# Change of the Zernike bow coefficient with edge exclusion

## The statement and its conventions

**The map and the crop.** The map $w(r,\theta)$ is a real quantity, such as a layer thickness, given on the disc $r\le R$. Excluding an edge ring of width $(1-e)R$, with $0<e<1$, leaves the concentric disc $r\le eR$. The values of $w$ inside that disc are untouched. Each disc has its own normalised radius:

$$\rho=\frac{r}{R},\qquad u=\frac{r}{eR},\qquad \rho=eu .$$

**The orthonormal basis.** The inner product of two functions is the area mean of their product over the unit disc,

$$\langle f,h\rangle=\frac1\pi\int_0^{2\pi}\!\!\int_0^1 f\,h\;\rho\,d\rho\,d\theta .$$

In Noll's numbering, the rotationally symmetric Zernike functions of degree up to four are

$$Z_1=1,\qquad Z_4=\sqrt3\,(2\rho^2-1),\qquad Z_{11}=\sqrt5\,(6\rho^4-6\rho^2+1).$$

They are mutually orthogonal and have unit norm, so their coefficients $a_1$, $a_4$, $a_{11}$ carry the unit of $w$. "Bow" is here the name of $a_4$, whatever quantity is mapped. The term $a_4Z_4$ rises by $2\sqrt3\,a_4$ from centre to rim, which fixes the sign convention.

**The two fits.** A fit is a least-squares choice of coefficients. Plain coefficients $a_j$ multiply $Z_j(\rho)$ in the fit to the full disc. Coefficients $\tilde a_j$ multiply $Z_j(u)$ in the fit to the cropped disc. Refitting therefore does two things: it drops the data in the ring, and it stretches the basis so that its rim lies at $r=eR$.

**The statement.** Define the ring average of the map as its mean over $\theta$ at fixed $r$. Let the ring average be a polynomial of degree at most two in $r^2$, and let both fits be weighted uniformly by area. Then

$$\tilde a_4=e^2\left[a_4-\sqrt{15}\,(1-e^2)\,a_{11}\right],\tag{1}$$

$$\tilde a_{11}=e^4a_{11}.\tag{2}$$

The second derivation below proves this statement. The first reaches the same two equations for a polynomial map, with freedom in the choice of sites and weights.

## First derivation: rewriting a polynomial

**The premise.** Let $w$ be a polynomial of total degree at most four in the Cartesian coordinates of the wafer, and let each fit use all fifteen Zernike functions of degree up to four. The sites and their positive weights are arbitrary, subject to a rank condition: in each fit, no nonzero combination of the fitted functions vanishes at all the sites. On the full disc,

$$w=a_1Z_1(\rho)+a_4Z_4(\rho)+a_{11}Z_{11}(\rho)+q(\rho,\theta),$$

where $q$ collects the twelve terms that depend on angle.

**Why no minimisation has to be carried out.** Stretching the coordinates does not raise the degree of a polynomial. On the cropped disc, $w$ is thus again a combination of the fifteen fitted functions, and that combination leaves zero residual. A sum of squares cannot fall below zero, so the combination is a least-squares solution. A second solution would also leave zero residual, and the difference of the two would vanish at every site. The rank condition makes that difference zero. Refitting amounts to rewriting the same polynomial in the variable $u$.

**Why the other twelve terms stay out.** These twelve functions span the same space as the monomials $\rho^n\cos m\theta$ and $\rho^n\sin m\theta$ with $1\le m\le n\le4$ and $n-m$ even. Putting $\rho=eu$ multiplies each monomial by $e^n$ and leaves $m$ unchanged. Hence $q$ turns into a combination of the twelve angle-dependent functions of $u$, and it adds nothing to $\tilde a_1$, $\tilde a_4$ or $\tilde a_{11}$.

**From Zernike coefficients to powers.** Write the symmetric part as $c_0+c_2\rho^2+c_4\rho^4$. Collecting powers gives

$$c_0=a_1-\sqrt3\,a_4+\sqrt5\,a_{11},\qquad c_2=2\sqrt3\,a_4-6\sqrt5\,a_{11},\qquad c_4=6\sqrt5\,a_{11}.$$

This system is triangular. Solving it from the highest power downwards gives

$$a_{11}=\frac{c_4}{6\sqrt5},\qquad a_4=\frac{c_2+c_4}{2\sqrt3},\qquad a_1=c_0+\frac{c_2}{2}+\frac{c_4}{3}.\tag{3}$$

The relations (3) hold for any quadratic in the square of a normalised radius, so they serve on either disc.

**The crop itself.** With $\rho=eu$ the symmetric part reads $c_0+e^2c_2u^2+e^4c_4u^4$. In the basis of powers, each coefficient is multiplied by its own factor and none mixes with another. Inserting the new coefficients into the first of the relations (3) gives

$$\tilde a_{11}=\frac{e^4c_4}{6\sqrt5}=e^4a_{11},$$

which is (2). The second relation gives

$$\tilde a_4=\frac{e^2c_2+e^4c_4}{2\sqrt3}=\frac{e^2}{2\sqrt3}\left[2\sqrt3\,a_4-6\sqrt5\,(1-e^2)\,a_{11}\right].$$

Since $6\sqrt5/(2\sqrt3)=\sqrt{15}$, this is (1). The third relation supplies the constant term as well:

$$\tilde a_1=a_1-\sqrt3\,(1-e^2)\,a_4+\sqrt5\,(1-e^2)(1-2e^2)\,a_{11}.\tag{4}$$

**Where the minus sign comes from.** In $Z_{11}$ the coefficients of $\rho^2$ and $\rho^4$ are equal and opposite. They cancel in the sum $c_2+c_4$, so $Z_{11}$ has no bow on its own disc. The crop multiplies the negative quadratic part by $e^2$ and the positive quartic part by the smaller factor $e^4$. The cancellation is lost, and the remainder has the sign of the quadratic part.

**Where the root comes from.** The factor $\sqrt{15}$ is $3$ times the ratio $\sqrt5/\sqrt3$ of the normalising constants. For radial functions scaled to equal one at the rim, the coefficients are $A_4=\sqrt3\,a_4$ and $A_{11}=\sqrt5\,a_{11}$. In that convention (1) reads $\tilde A_4=e^2[A_4-3(1-e^2)A_{11}]$, while (2) keeps its form.

## Second derivation: projection and integration by parts

**The premise.** Let $w$ be square-integrable, and let each fit minimise the area integral of the squared residual over its whole disc. Write the ring average as a function $g(t)$ of $t=\rho^2$, the fraction of the full area that lies inside the ring. Take $g$ to be twice continuously differentiable on $0\le t\le1$, with primes denoting derivatives with respect to $t$. No polynomial form is assumed yet.

**Why each coefficient is a single integral.** The matrix of the normal equations consists of the inner products of the fitted functions. On the cropped disc the $Z_j(u)$ are orthonormal, so this matrix is the identity and

$$\tilde a_j=\frac1\pi\int_0^{2\pi}\!\!\int_0^1 w(eRu,\theta)\,Z_j\;u\,du\,d\theta .$$

The value does not depend on which other Zernike functions are included in the fit.

**Removing the angle.** Neither $Z_4$ nor $Z_{11}$ depends on $\theta$, so the angular integral replaces $w$ by $2\pi$ times its ring average. Put $s=e^2$ and $x=u^2$. Then $dx=2u\,du$ and $t=sx$, and the two coefficients become functions of the retained area fraction $s$:

$$B(s)=\sqrt3\int_0^1 g(sx)\,(2x-1)\,dx,\qquad Q(s)=\sqrt5\int_0^1 g(sx)\,(6x^2-6x+1)\,dx.\tag{5}$$

Here $\tilde a_4=B(s)$ and $\tilde a_{11}=Q(s)$, while $a_4=B(1)$ and $a_{11}=Q(1)$.

**The weights are derivatives.** Direct differentiation confirms that

$$2x-1=-\frac{d}{dx}\left[x(1-x)\right],\qquad 6x^2-6x+1=\frac12\,\frac{d^2}{dx^2}\left[x^2(1-x)^2\right].$$

The first bracket vanishes at $x=0$ and $x=1$. The second vanishes there together with its first derivative. We can therefore integrate $B$ by parts once and $Q$ twice without boundary terms. Each derivative that passes to $g(sx)$ brings a factor $s$:

$$B(s)=\sqrt3\,s\int_0^1 x(1-x)\,g'(sx)\,dx,\tag{6}$$

$$Q(s)=\frac{\sqrt5}{2}\,s^2\int_0^1 x^2(1-x)^2\,g''(sx)\,dx.\tag{7}$$

Both weights are non-negative, with integrals $1/6$ and $1/30$. Thus $B/s$ is proportional to a weighted mean of the slope of $g$ over the retained area, and $Q/s^2$ to a weighted mean of its second derivative.

**Where the restriction on the map enters.** Now let $g''$ be a constant $\kappa$, which is the condition that the ring average be at most quadratic in $r^2$. Equation (7) gives

$$Q(s)=\frac{\sqrt5}{2}\,s^2\,\frac{\kappa}{30}=\frac{s^2\kappa}{12\sqrt5}.$$

At $s=1$ this identifies $\kappa=12\sqrt5\,a_{11}$. It follows that $Q(s)=s^2a_{11}$, which is (2).

**The bow is a slope at one radius.** With constant $g''$ the slope $g'$ is linear. The weight $x(1-x)$ is symmetric about $x=1/2$, so the weighted mean of a linear function is its value at that point. Equation (6) becomes

$$B(s)=\frac{s}{2\sqrt3}\,g'\!\left(\frac s2\right).\tag{8}$$

The point $t=s/2$ is the radius $eR/\sqrt2$, which divides the cropped disc into two equal areas. On the full disc, (8) gives $g'(1/2)=2\sqrt3\,a_4$. Cropping moves the point inwards by $(1-s)/2$ in $t$, so

$$g'\!\left(\frac s2\right)=g'\!\left(\frac12\right)-\frac{1-s}{2}\,\kappa=2\sqrt3\,a_4-6\sqrt5\,(1-s)\,a_{11}.$$

Substitution into (8) gives $B(s)=s[a_4-\sqrt{15}\,(1-s)\,a_{11}]$, which is (1). The prefactor $e^2$ comes from stretching the coordinate. The cross term comes from reading the slope at a smaller radius.

## What each route assumes

**The premises side by side.**

| Item | Rewriting a polynomial | Projection |
|---|---|---|
| Ring average | at most quadratic in $r^2$, from the start | twice continuously differentiable in $r^2$ for (6) and (7); at most quadratic for (1) and (2) |
| Angle-dependent part | polynomial of degree at most four, included in the fit | any square-integrable function |
| Sites and weights | any that meet the rank condition | whole disc, uniform by area |
| Orthogonality | not used | makes the normal equations diagonal |
| Centre of the two discs | common | common |

**What the first route allows.** It applies to a finite list of sites, and the two fits may use different lists. For a rotationally symmetric quartic map, the same argument works with a fit of $Z_1$, $Z_4$ and $Z_{11}$ alone. Sites at three distinct radii then meet the rank condition, because a nonzero quadratic in $r^2$ cannot have three distinct roots.

**What the second route allows.** It admits angular structure of any order. A term $\rho^6\cos4\theta$ lies outside the first route's premise, but its ring average is zero and it drops out of (5). On discrete sites this step can fail. At sites on the four spokes $\theta=0,\pi/2,\pi,3\pi/2$, the same term equals $\rho^6$ and cannot be told from a symmetric one. Neither set of premises contains the other.

**Both routes need a common centre.** Take a rotationally symmetric quartic map and displace the centre of the crop by $\delta R$, with $\delta\ge0$ and $\delta+e\le1$. If $u$ and the angle $\phi$ are measured about the new centre, with $\phi=0$ along the displacement, then

$$\rho^2=\delta^2+e^2u^2+2\delta e\,u\cos\phi .$$

About that centre, the ring average of $\rho^2$ is $\delta^2+e^2u^2$, and that of $\rho^4$ is $\delta^4+4\delta^2e^2u^2+e^4u^4$. The coefficient of $u^2$ becomes $e^2(c_2+4\delta^2c_4)$, while that of $u^4$ is still $e^4c_4$. By (3), equation (2) survives and (1) is replaced by

$$\tilde a_4=e^2\left[a_4-\sqrt{15}\,(1-e^2-4\delta^2)\,a_{11}\right].$$

**Leaving a term out of the fit does not remove it from the map.** Add a sixth-order term $a_{22}Z_{22}$, where

$$Z_{22}=\sqrt7\,(20\rho^6-30\rho^4+12\rho^2-1).$$

It is orthogonal to $Z_4$ and $Z_{11}$ on the full disc, so the area-weighted $a_4$ and $a_{11}$ stay as they were. It adds $\sqrt7\,a_{22}(60t^2-60t+12)$ to $g'$ and $\sqrt7\,a_{22}(120t-60)$ to $g''$. The integrals of $1$, $x$ and $x^2$ against the weight in (6) are $1/6$, $1/12$ and $1/20$. Those of $1$ and $x$ against the weight in (7) are $1/30$ and $1/60$. The right sides of (1) and (2) therefore gain

$$\Delta_4=\sqrt{21}\,e^2(1-e^2)(2-3e^2)\,a_{22},\qquad \Delta_{11}=-\sqrt{35}\,e^4(1-e^2)\,a_{22}.\tag{9}$$

Both additions are of first order in $1-e^2$, as is the cross term in (1). Narrowing the excluded ring does not make them vanish relative to that term.

**A bound for a general profile.** Let $\Delta_4$ and $\Delta_{11}$ now denote the departures from (1) and (2) for any twice continuously differentiable $g$. Let $\Omega$ be the maximum of $g''$ minus its minimum on $0\le t\le1$. By (7), $Q(s)/s^2$ and $Q(1)$ are each a weighted mean of $g''$ divided by $12\sqrt5$. Two such means differ by at most $\Omega$.

For the bow, $g'(x)-g'(sx)$ equals $(1-s)x$ times the mean of $g''$ between $sx$ and $x$. Equation (6) then gives $B(s)-sB(1)=-s(1-s)\kappa_1/(4\sqrt3)$, where $\kappa_1$ is another weighted mean of $g''$. The cross term of (1) has the same form, with the mean that belongs to $Q(1)$ in place of $\kappa_1$. Hence

$$|\Delta_4|\le\frac{e^2(1-e^2)\,\Omega}{4\sqrt3},\qquad |\Delta_{11}|\le\frac{e^4\,\Omega}{12\sqrt5}.$$

**The quadratic premise is also necessary.** Changing the variable in (5) to $t=sx$ gives

$$s^2B(s)=\sqrt3\int_0^s g(t)\,(2t-s)\,dt .$$

One derivative with respect to $s$ yields $\sqrt3\,[s\,g(s)-\int_0^s g\,dt]$, and a second yields

$$\frac{d^2}{ds^2}\left[s^2B(s)\right]=\sqrt3\,s\,g'(s).$$

If (1) holds for every $e$ between zero and one, then $B(s)=\alpha s+\beta s^2$ with constants $\alpha$ and $\beta$. The last equation then forces $g'(s)=2\sqrt3\,(\alpha+2\beta s)$, so $g$ is at most quadratic. For area-weighted fits, the premise is thus both necessary and sufficient for (1) to hold at every crop radius. At a single radius it is not necessary, since $\Delta_4$ in (9) vanishes at $e^2=2/3$.

## The result on a GaAs epitaxy map

**The geometry.** A thickness map of a GaAs epitaxial layer covers a wafer of diameter 100 mm and is cropped to a radius of 45 mm. The excluded ring is 5.0 mm wide, and $e$ = 0.90. The bow scale factor $e^2$ is 0.810, the fourth-order scale factor $e^4$ is 0.656, and the mixing coefficient $\sqrt{15}\,e^2(1-e^2)$ is 0.596. No property of GaAs enters these factors.

**A model map.** Take a rotationally symmetric quartic map with assumed coefficients $a_1$ = 1000 nm, $a_4$ = −4 nm and $a_{11}$ = −3 nm. The numbers that follow belong to this model. By orthonormality its area mean is $a_1$ and its standard deviation over the disc is $\sqrt{a_4^2+a_{11}^2}$, and likewise for the cropped disc. Equations (1), (2) and (4) give:

| Quantity | Full disc (nm) | Cropped disc (nm) |
|---|---|---|
| Mean thickness | 1000.0 | 1002.1 |
| Bow coefficient | -4.00 | -1.45 |
| Fourth-order coefficient | -3.00 | -1.97 |
| Standard deviation | 5.00 | 2.45 |

Scaling the bow by $e^2$ alone would give −3.24 nm. The cross term adds 1.79 nm, which leaves less than half of the original bow in magnitude. An additional sixth-order term with assumed $a_{22}$ = −0.5 nm would, by (9), shift the cropped bow by 0.152 nm and the cropped fourth-order coefficient by 0.369 nm.

**The bow can change sign with the layer unchanged.** If $0<a_4/(\sqrt{15}\,a_{11})<1$, the bracket in (1) passes through zero at

$$e_0^2=1-\frac{a_4}{\sqrt{15}\,a_{11}}.$$

For the quartic model this is a crop radius of 40.5 mm, and smaller discs have positive bow. By (8), the zero occurs when the radius that halves the retained area falls on the ring where the profile is stationary. That ring is the thickness maximum, at 28.6 mm.

The cropped bow $\tilde a_4$ of the quartic model is plotted against the crop radius $eR$, together with the two terms of (1) that add up to it, for fixed $a_4$ = −4 nm, $a_{11}$ = −3 nm and $R$ = 50 mm. The scaled bow $e^2a_4$ stays negative at every radius. The positive cross term vanishes on the full disc, grows quickly as the edge is excluded, and outweighs the scaled bow below 40.5 mm.

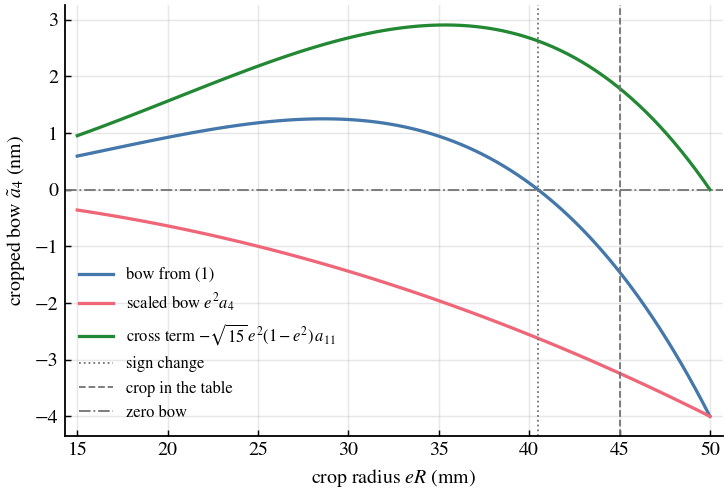

**A control target belongs to a radius.** Suppose a run-to-run controller brings the cropped bow to zero while $a_{11}$ stays fixed. Equation (1) then leaves a full-disc bow of $a_4=\sqrt{15}\,(1-e^2)\,a_{11}$, which is −2.21 nm for the model.

**Variance components mix as well.** Let $a_4$ and $a_{11}$ vary from wafer to wafer without correlation, with standard deviations $\sigma_4$ and $\sigma_{11}$. Because (1) and (2) are linear,

$$\operatorname{Var}\tilde a_4=e^4\left[\sigma_4^2+15(1-e^2)^2\sigma_{11}^2\right],\qquad \operatorname{Var}\tilde a_{11}=e^8\sigma_{11}^2,$$

$$\operatorname{Cov}(\tilde a_4,\tilde a_{11})=-\sqrt{15}\,e^6(1-e^2)\,\sigma_{11}^2 .$$

With assumed values $\sigma_4$ = 1 nm and $\sigma_{11}$ = 0.8 nm, the cropped coefficients have standard deviations of 0.940 nm and 0.525 nm. Their correlation coefficient, zero on the full disc, is −0.507 on the cropped disc.